# Carbon loss from wall oxygen: finding the storage parameter and the purge time

## The exercise

A carbon film is etched by directional atomic layer etching. Oxygen exposure saturates its surface, a purge follows, and ion activation removes the modified carbon. The chamber wall also stores oxygen and releases it later. How much less does a fluorocarbon-coated wall store than a bare one, and how long must the purge be?

Time $t$ starts at the end of the oxygen exposure. Activation runs from $t_p$ to $t_p+T$, with $T=$ 10 s. The table gives the total carbon removed in one cycle. Its values were made for this exercise and rounded to the last digit shown.

| Purge $t_p$ (s) | Coated wall, $L$ (nm) | Bare wall, $L$ (nm) |
|---:|---:|---:|
| 2 | 0.157 | 0.235 |
| 5 | 0.141 | 0.193 |
| 10 | 0.135 | 0.164 |
| 20 | 0.127 | 0.147 |
| 50 | 0.124 | 0.133 |

Each loss has an independent Gaussian error of standard deviation $\sigma=$ 0.002 nm, rounding included. The times carry no error. Every reading starts from the same wall filling.

**Tasks.** Infer the wall parameter $B$ for both walls, with its error. Then find the shortest purge that keeps the wall's contribution to the loss at or below $\ell=$ 0.005 nm per cycle.

## From wall sites to a logarithm

The model has four premises:

- At $t=0$ the filled wall sites have a constant density $g$ per unit wall area and unit energy, between desorption energies $E_1$ and $E_2$.
- Release is thermal and first order, with $k(E)=\nu e^{-E/k_BT_w}$ at constant wall temperature $T_w$. Released oxygen does not return to the wall.
- Oxygen reaching the film during the purge adds nothing, because the surface is already saturated.
- During activation, released oxygen removes carbon without delay and in fixed proportion. The factor $\eta$ is the carbon thickness removed per oxygen atom released from unit wall area.

The release rate per unit wall area is

$$
\Phi(t)=\int_{E_1}^{E_2} g\,k(E)\,e^{-k(E)t}\,dE .
$$

Since $dE=-k_BT_w\,dk/k$, the factor $k$ cancels. With $k_1=k(E_1)$ and $k_2=k(E_2)$, where $k_1>k_2$,

$$
\Phi(t)=g k_BT_w\int_{k_2}^{k_1}e^{-kt}\,dk
=\frac{g k_BT_w}{t}\left(e^{-k_2t}-e^{-k_1t}\right).
$$

When $k_2t\ll1\ll k_1t$, the bracket tends to 1. The carbon etch rate due to the wall is then

$$
\frac{B}{t},\qquad B=\eta g k_BT_w .
$$

$B$ is a length. Integrating over the activation gives the wall contribution

$$
\int_{t_p}^{t_p+T}\frac{B}{t}\,dt=B\ln\!\left(1+\frac{T}{t_p}\right).
$$

**Checking the time window.** Take an assumed model wall with $\nu=$ 10¹³ s⁻¹, $T_w=$ 330 K, $E_1=$ 0.6 eV and $E_2=$ 1.2 eV. The bracket falls short of 1 by at most $k_2t+e^{-k_1t}$. Between 2 s and 200 s this is at most 0.094 %. The logarithm is therefore accurate to that fraction for this model wall.

## Fitting the data

The saturated surface layer and any sputtering independent of wall oxygen remove a thickness $a$ per cycle. The model takes $a$ to be independent of $t_p$. The total loss is a straight line in a new variable:

$$
L_i=a+Bx_i,\qquad x_i=\ln\!\left(1+\frac{T}{t_{p,i}}\right).
$$

Let $\bar x$ and $\bar L$ be the means over the $N=5$ readings, $d_i=x_i-\bar x$ and $S=\sum_i d_i^2$. Minimising $\sum_i(L_i-a-Bx_i)^2$ gives

$$
B=\frac{1}{S}\sum_i d_iL_i,\qquad a=\bar L-B\bar x .
$$

Here $\bar x=$ 0.834 and $S=$ 1.62.

**Errors of the fit.** A reading error $\delta L_i$ shifts $B$ by $d_i\,\delta L_i/S$. Independent errors add in squares:

$$
\sigma_B^2=\sigma^2\sum_i\frac{d_i^2}{S^2}=\frac{\sigma^2}{S}.
$$

Because $\sum_i d_i=0$, the errors of $\bar L$ and $B$ are uncorrelated. Hence

$$
\sigma_a^2=\sigma^2\left(\frac1N+\frac{\bar x^2}{S}\right).
$$

Both walls share the same purge times and $\sigma$, so they share these errors.

| Wall | $B$ (nm) | $\sigma_B$ (nm) | $a$ (nm) | $\sigma_a$ (nm) |
|---|---:|---:|---:|---:|
| Coated | 0.0206 | 0.0016 | 0.1196 | 0.0016 |
| Bare | 0.0638 | 0.0016 | 0.1211 | 0.0016 |

The shortest purge has the largest $|d_i|$, so its reading has the most leverage on $B$. An error of one $\sigma$ there shifts $B$ by 0.0012 nm.

**Does the line fit?** The sum of squared residuals divided by $\sigma^2$ is 1.08 for the coated wall and 1.31 for the bare wall. Each has $5-2=3$ degrees of freedom. If the model holds, larger values occur with probabilities 0.78 and 0.73. Neither data set rejects the line at the 5 % level. The two values of $a$ also differ by less than the standard error of their difference, $\sqrt2\,\sigma_a$.

## How much less oxygen is stored?

Let $B_c$ and $B_b$ denote the coated and bare values. If both walls have the same $\eta$, $T_w$, $E_1$ and $E_2$, the stored amount $g(E_2-E_1)$ is proportional to $B$. The storage ratio is

$$
r=\frac{B_c}{B_b}=
$$

0.322. To first order in the independent errors,

$$
\sigma_r=r\,\sigma_B\sqrt{\frac1{B_c^2}+\frac1{B_b^2}},
$$

which gives 0.026. The ratio lies more than two standard errors below 1, so the data show reduced storage on the coated wall.

## The purge time and its error

The limit applies to the wall contribution alone, not to $a$:

$$
B\ln\!\left(1+\frac{T}{t_p}\right)\le\ell
\quad\Longrightarrow\quad
t_p\ge t^*=\frac{T}{e^{\ell/B}-1}.
$$

The direction of the inequality follows because the logarithm falls as $t_p$ grows. The fitted values give $t^*=$ 36.4 s for the coated wall and 123 s for the bare wall.

The purge time $t_p$ is varied in the figure, which shows the fitted wall contribution $B\ln(1+T/t_p)$ for both walls at a fixed activation time $T=$ 10 s. Each curve meets the horizontal line, the limit $\ell=$ 0.005 nm, at its own $t^*$. The bare wall gets there much later than the coated one.

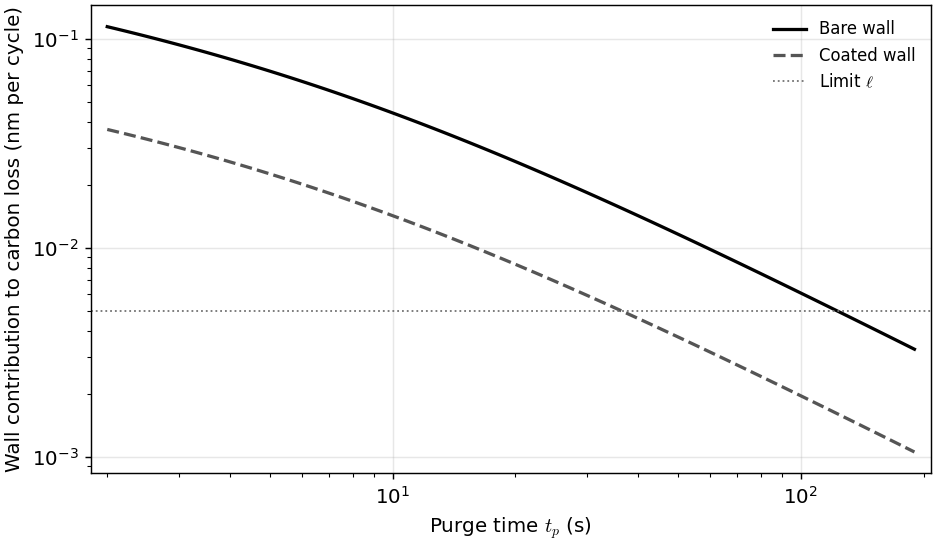

Write $u=\ell/B$. Differentiating $t^*$ with respect to $B$ gives

$$
\frac{\sigma_{t^*}}{t^*}=\frac{u}{1-e^{-u}}\,\frac{\sigma_B}{B}
$$

to first order. Since $1-e^{-u}<u$ for $u>0$, the prefactor exceeds 1: the purge time has a larger relative error than $B$. For the coated wall the prefactor is 1.13, and $\sigma_{t^*}=$ 3.1 s.

**Choosing a purge with a margin.** At $t_p=t^*$ the fitted wall loss equals the limit, which leaves no room for an underestimated $B$. Since $t^*$ increases with $B$, insert $B_c+2\sigma_B$ instead:

$$
t_{\rm safe}=\frac{T}{e^{\ell/(B_c+2\sigma_B)}-1}.
$$

This gives 42.6 s. Under the Gaussian error model, a bound constructed in this way lies above the true $B$ with probability 0.977.

**What if the coating is missing?** Keeping the coated-wall purge $t^*$ on a bare wall gives a wall loss of

$$
B_b\ln\!\left(1+\frac{T}{t^*}\right)=\frac{B_b}{B_c}\,\ell=\frac{\ell}{r},
$$

or 0.0155 nm per cycle. The purge time therefore belongs to the state of the wall for which $B$ was fitted.